# Bessel law for mean bleaching under standing waves

## Statement

A resist film lies on a bottom coating that reflects part of the exposing light. The downgoing and reflected waves interfere, and the local dose at height $z$ above the coating is

$$D(z)=E\left[1+\rho^2+2\rho\cos(2kz+\varphi)\right].$$

Let $M(z)$ be the fraction of inhibitor that is still intact, and let $C$ be its photolysis constant. If the film thickness is a whole number of standing-wave periods, the depth-averaged fraction is

$$\boxed{\;\overline M=e^{-CE(1+\rho^2)}\,I_0(2\rho CE)\;}$$

where $I_0$ is the modified Bessel function of the first kind and order zero,

$$I_0(x)=\sum_{j=0}^{\infty}\frac{(x/2)^{2j}}{(j!)^2}.$$

A uniform dose with the same average, $\overline D=E(1+\rho^2)$, leaves the fraction $M_u=e^{-CE(1+\rho^2)}$. For $E>0$ and $0<\rho\le 1$ the following hold.

1. More inhibitor survives under the standing wave: $\overline M>M_u$.
2. The fractional rate of bleaching is lower:
$$-\frac{d\ln\overline M}{dE}=C\left[1+\rho^2-2\rho\,\frac{I_1(2\rho CE)}{I_0(2\rho CE)}\right]<C(1+\rho^2).$$
3. The uniform dose that would leave the same mean fraction is
$$D_{\rm eq}=E(1+\rho^2)-\frac{\ln I_0(2\rho CE)}{C}<\overline D.$$

Here $I_1=I_0'$ is the modified Bessel function of order one.

## Conventions and premises

"Inhibitor" denotes the photoactive compound whose loss is followed. In a model ArF resist that works by acid generation, it is the photoacid generator. Mean bleaching is the converted fraction $1-\overline M$.

**Optics.** The light is monochromatic, coherent and normally incident. With the time factor $e^{-i\omega t}$, the downgoing wave is proportional to $e^{-ikz}$ and the reflected wave to $\rho e^{i\varphi}e^{ikz}$. Here $\rho$ is the magnitude of the amplitude reflection coefficient at the coating, $\varphi$ is its phase, and $k=2\pi n/\lambda$ for refractive index $n$ and vacuum wavelength $\lambda$. The film absorbs so weakly that attenuation across its thickness is set to zero. The quantities $n$, $\rho$ and $\varphi$ stay fixed during exposure. The squared modulus of the summed field, relative to that of the downgoing wave, is

$$\left|e^{-ikz}+\rho e^{i\varphi}e^{ikz}\right|^2=1+\rho^2+2\rho\cos(2kz+\varphi).$$

**Dose.** $E$ is the time-integrated intensity of the total downgoing wave inside the film. It includes light returned downwards by the top surface. The local dose $D(z)$ is $E$ multiplied by the squared modulus above.

**Kinetics.** Photolysis is first order in the intact inhibitor and proportional to the local intensity. The inhibitor is uniformly distributed at the start and does not move during exposure. Hence

$$\frac{\partial M}{\partial E}=-C\left[1+\rho^2+2\rho\cos(2kz+\varphi)\right]M,\qquad M=1\ \text{at}\ E=0.$$

**Averaging.** The dose has period $P=\pi/k=\lambda/(2n)$, and the thickness is $d=NP$ with $N$ a positive integer. The substitution $\theta=2kz+\varphi$ turns the depth average into an average over $N$ full turns of $\theta$. By periodicity this equals the average over one turn,

$$\langle f\rangle=\frac1{2\pi}\int_0^{2\pi}f(\theta)\,d\theta,$$

so neither $N$ nor $\varphi$ enters the result. The abbreviations $s=CE$, $g=1+\rho^2$ and $b=2\rho s$ are used below.

## First derivation: moments of the cosine

This route integrates the kinetics at each height first and averages afterwards. The rate equation gives $M=e^{-CD}$, so

$$\overline M=e^{-gs}\left\langle e^{-b\cos\theta}\right\rangle .$$

Expand the exponential:

$$e^{-b\cos\theta}=\sum_{q=0}^{\infty}\frac{(-b)^q\cos^q\theta}{q!}.$$

The term of order $q$ is bounded in magnitude by $b^q/q!$, and these bounds have the finite sum $e^b$. The series therefore converges uniformly in $\theta$ and may be averaged term by term.

For odd $q$, the shift $\theta\to\theta+\pi$ reverses the sign of $\cos^q\theta$, so the average vanishes. For even $q=2j$, write the cosine through exponentials and use the binomial theorem:

$$\cos^{2j}\theta=\frac1{4^j}\sum_{l=0}^{2j}\binom{2j}{l}e^{i(2j-2l)\theta}.$$

Averaging over one turn removes every term except $l=j$, which gives

$$\langle\cos^{2j}\theta\rangle=\frac1{4^j}\binom{2j}{j}=\frac{(2j)!}{4^j(j!)^2}.$$

The factor $(2j)!$ cancels against the exponential series:

$$\left\langle e^{-b\cos\theta}\right\rangle=\sum_{j=0}^{\infty}\frac{b^{2j}}{(2j)!}\,\frac{(2j)!}{4^j(j!)^2}=\sum_{j=0}^{\infty}\frac{(b/2)^{2j}}{(j!)^2}=I_0(b).$$

Multiplication by $e^{-gs}$ and insertion of $b=2\rho CE$ give the stated law.

## Second derivation: rate equations for the averages

This route averages the kinetics first and then solves for the mean. It evaluates no integral of an exponential and no cosine moment.

For $\rho=0$ the rate equation is uniform in depth and gives $\overline M=e^{-s}$, in agreement with $I_0(0)=1$. Take $\rho>0$ from here on. In terms of $s$ and $\theta$,

$$\frac{\partial M}{\partial s}=-(g+2\rho\cos\theta)M,\qquad M(\theta,0)=1.$$

Define $m_0=\langle M\rangle$, $m_1=\langle M\cos\theta\rangle$ and $m_2=\langle M\cos^2\theta\rangle$. Averaging the rate equation, first as it stands and then after multiplication by $\cos\theta$, gives

$$m_0'=-g\,m_0-2\rho\,m_1,\qquad m_1'=-g\,m_1-2\rho\,m_2,$$

where the prime denotes $d/ds$. A relation for $m_2$ is needed to close the pair.

**Closure.** Division of the rate equation by $M$ and differentiation with respect to $\theta$ give

$$\frac{\partial}{\partial s}\frac{\partial\ln M}{\partial\theta}=2\rho\sin\theta.$$

The initial distribution is uniform, so $\partial\ln M/\partial\theta=0$ at $s=0$. Integration over $s$ yields

$$\frac{\partial M}{\partial\theta}=2\rho s\,M\sin\theta.$$

The function $M\sin\theta$ is periodic, so the average of its derivative is zero:

$$0=\left\langle\frac{\partial(M\sin\theta)}{\partial\theta}\right\rangle=\langle M\cos\theta\rangle+2\rho s\,\langle M\sin^2\theta\rangle=m_1+2\rho s\,(m_0-m_2).$$

Therefore

$$m_2=m_0+\frac{m_1}{2\rho s}.$$

**Reduction to one equation.** Put $m_0=e^{-gs}F$ and $m_1=e^{-gs}G$. The common decay drops out, leaving

$$F'=-2\rho G,\qquad G'=-2\rho F-\frac Gs.$$

Differentiate the first equation, insert the second, and replace $G$ by $-F'/(2\rho)$:

$$F''=4\rho^2F+\frac{2\rho G}{s}=4\rho^2F-\frac{F'}{s}.$$

With $x=2\rho s$ as the variable, this becomes

$$\frac{d^2F}{dx^2}+\frac1x\frac{dF}{dx}-F=0,$$

the modified Bessel equation of order zero. The series for $I_0$ satisfies it: its term $t_j=(x/2)^{2j}/(j!)^2$ obeys

$$\frac{d^2t_j}{dx^2}+\frac1x\frac{dt_j}{dx}=\frac{4j^2}{x^2}\,t_j=t_{j-1}\quad(j\ge1),$$

while $t_0$ contributes zero. Summation over $j$ reproduces $I_0$.

**Choice of solution.** The general solution for $x>0$ is $F=c_1I_0(x)+c_2K_0(x)$, where $K_0$ is the modified Bessel function of the second kind. As $x\to0^+$, $K_0$ diverges as $-\ln x$. The mean fraction starts at $m_0=1$ and is continuous in $s$, so $F\to1$. This requires $c_2=0$ and $c_1=1$. Hence $F=I_0(2\rho s)$ and $\overline M=e^{-gs}I_0(2\rho s)$, which is the stated law.

The same solution supplies the first spatial moment. From $G=-F'/(2\rho)$,

$$\langle M\cos\theta\rangle=-e^{-gs}I_1(2\rho s).$$

The first cosine term in the Fourier series of $M$ is therefore $-2e^{-gs}I_1(b)\cos\theta$. Its negative sign places its maxima at the intensity minima.

## What each route assumes

Both routes use the optical premises, first-order photolysis, an initially uniform immobile inhibitor, and averaging over whole periods. They use these premises differently.

| Step | First route | Second route |
|---|---|---|
| Dose information | accumulated dose at the end | dose profile of fixed shape throughout exposure |
| Role of whole periods | removes all nonzero Fourier terms | removes the boundary term in the integration by parts |
| Role of the sinusoid | supplies the moments $\langle\cos^q\theta\rangle$ | closes the equations through $\sin^2\theta=1-\cos^2\theta$ |
| Selection of $I_0$ | summation of its series | continuity at zero dose |

The first route therefore extends to an exposure made in steps with different reflection data. Let step $i$ have dose $E_i$, reflection magnitude $\rho_i$ and phase $\varphi_i$, with the same $k$. The accumulated dose is a constant plus one sinusoid, $D=A+B\cos(2kz+\psi)$, with

$$A=\sum_iE_i(1+\rho_i^2),\qquad Be^{i\psi}=\sum_i2E_i\rho_ie^{i\varphi_i},\qquad B\ge0.$$

The first derivation then gives $\overline M=e^{-CA}I_0(CB)$. For two steps of dose $E/2$, equal $\rho$ and phase difference $\delta$, the amplitude is $B=2\rho E|\cos(\delta/2)|$. At $\delta=\pi$ the modulation cancels and the mean fraction equals $M_u$.

## Proof of the comparisons with uniform dose

**Surviving fraction.** Every term of the $I_0$ series beyond the first is positive for $b>0$. Thus $I_0(b)>1$ and $\overline M>M_u$.

**Fractional rate.** Differentiation of $\ln\overline M=-gs+\ln I_0(2\rho s)$ with respect to $E$ gives the rate in the statement. The derivative of the $I_0$ series has positive terms for $b>0$, so $I_1(b)>0$ and the rate lies below $C(1+\rho^2)$.

**Absolute rate.** The ordering of $-d\overline M/dE$ and $-dM_u/dE$ depends on dose. Consider $\Delta=\overline M-M_u$ for $0<\rho<1$. It is zero at $E=0$ and positive for $E>0$. Since $I_0(b)\le e^b$, it also satisfies $\Delta\le e^{-CE(1-\rho)^2}$ and tends to zero at large dose. It must rise over some doses and fall over others. Where it rises, the standing wave consumes less inhibitor per unit of $E$ than the uniform dose does; where it falls, it consumes more. "Slower bleaching" therefore refers to the surviving fraction and the fractional rate.

**Equivalent dose.** Setting $e^{-CD_{\rm eq}}=\overline M$ and taking logarithms gives the third result. For small $b$, $\ln I_0(b)=b^2/4-b^4/64+\dots$, hence

$$\overline D-D_{\rm eq}=\rho^2CE^2-\frac{\rho^4C^3E^4}{4}+\dots$$

The leading loss of effective dose is quadratic in both $\rho$ and $E$.

**Large dose.** Shifting $\theta$ by $\pi$ and substituting $w=\sqrt b\,v$ gives

$$\sqrt b\,e^{-b}I_0(b)=\frac1{2\pi}\int_{-\pi\sqrt b}^{\pi\sqrt b}e^{-b[1-\cos(w/\sqrt b)]}\,dw .$$

The integrand tends to $e^{-w^2/2}$. Because $1-\cos v\ge2v^2/\pi^2$ for $|v|\le\pi$, it is bounded by the integrable function $e^{-2w^2/\pi^2}$. By dominated convergence the right side tends to $1/\sqrt{2\pi}$. At fixed $0<\rho\le1$ and $CE\to\infty$,

$$\overline M\sim\frac{e^{-CE(1-\rho)^2}}{\sqrt{4\pi\rho CE}} .$$

The exponent contains the dose at the intensity minima, where the last inhibitor survives.

## Worked example: model ArF resist

Take an exposure at $\lambda=$ 193 nm. The model resist has an assumed index $n=$ 1.7 and an assumed photolysis constant $C=$ 0.005 m²/J. The poorly matched coating is represented by an assumed amplitude reflection $\rho=$ 0.3. The standing-wave period is $P=$ 56.8 nm, and a film of two periods is 114 nm thick. The law gives these values for the model:

| $E$ (J/m²) | $\overline D$ (J/m²) | $M_u$ | $\overline M$ | $D_{\rm eq}$ (J/m²) |
|---|---|---|---|---|
| 100 | 109 | 0.580 | 0.593 | 105 |
| 200 | 218 | 0.336 | 0.367 | 200 |
| 400 | 436 | 0.113 | 0.158 | 370 |

At $E=$ 200 J/m² the local fraction runs from 0.185 at the intensity maxima to 0.613 at the minima.

The mean fraction $\overline M$ bends upwards away from the straight line of $M_u$ as the dose $E$ grows, so on this logarithmic scale the gap between them widens. Both are drawn for $C=$ 0.005 m²/J and $\rho=$ 0.3, together with the local fraction at the intensity minima, which lies above both for $E>0$.

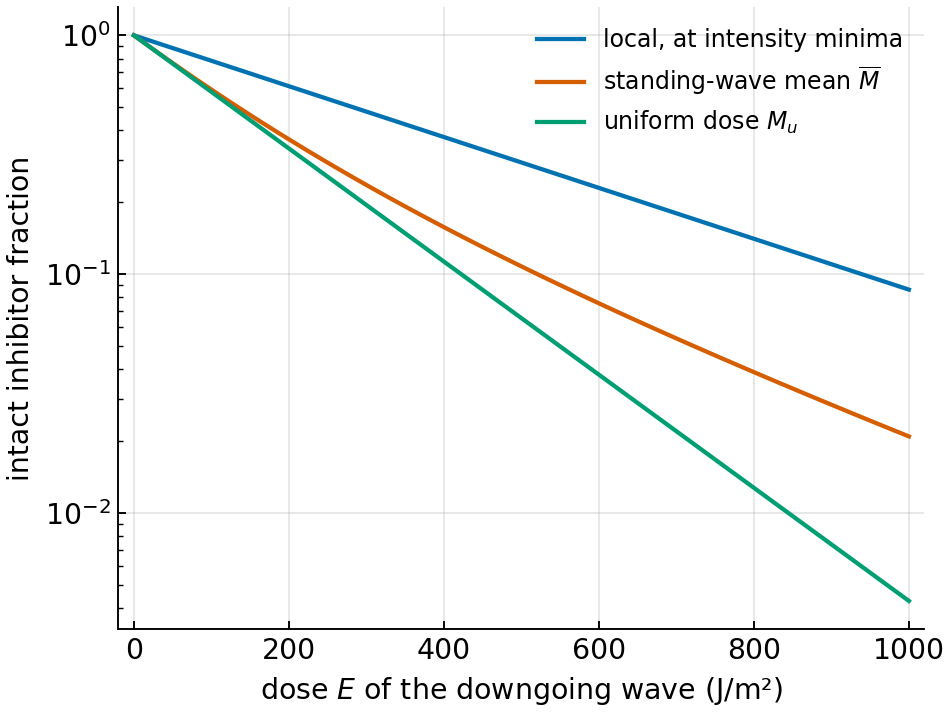

**Dose for a chosen mean fraction.** The derivative $-d\overline M/ds=\langle(g+2\rho\cos\theta)M\rangle$ is positive, because the bracket is at least $(1-\rho)^2$ and vanishes at most at isolated points. Each target between 0 and 1 therefore corresponds to one dose. For $\overline M=$ 0.2, the standing wave requires $E=$ 340 J/m². A depth-uniform profile with local dose $E(1+\rho^2)$ reaches the same fraction at $E=$ 295 J/m².

**Equal absolute rates.** The condition $d\Delta/dE=0$ reads $2\rho I_1(b)=(1+\rho^2)[I_0(b)-1]$. In this model it has a root at $E=$ 400 J/m², where both profiles consume inhibitor at the same absolute rate.

**A film with an incomplete period.** Let $d=(N+f)P$ with integer $N\ge0$, $0\le f<1$ and $d>0$. The whole periods average to $\overline M$. The average over the remainder lies, like $\overline M$ itself, between the smallest and largest local fractions. The film average $M_d$ therefore obeys

$$|M_d-\overline M|\le\frac f{N+f}\left[e^{-CE(1-\rho)^2}-e^{-CE(1+\rho)^2}\right].$$

A film of 100 nm contains 1.76 periods. With an assumed reflection phase $\varphi=$ 2 rad and $E=$ 200 J/m², direct averaging gives $M_d=$ 0.377, compared with $\overline M=$ 0.367. The bound on their difference is 0.185.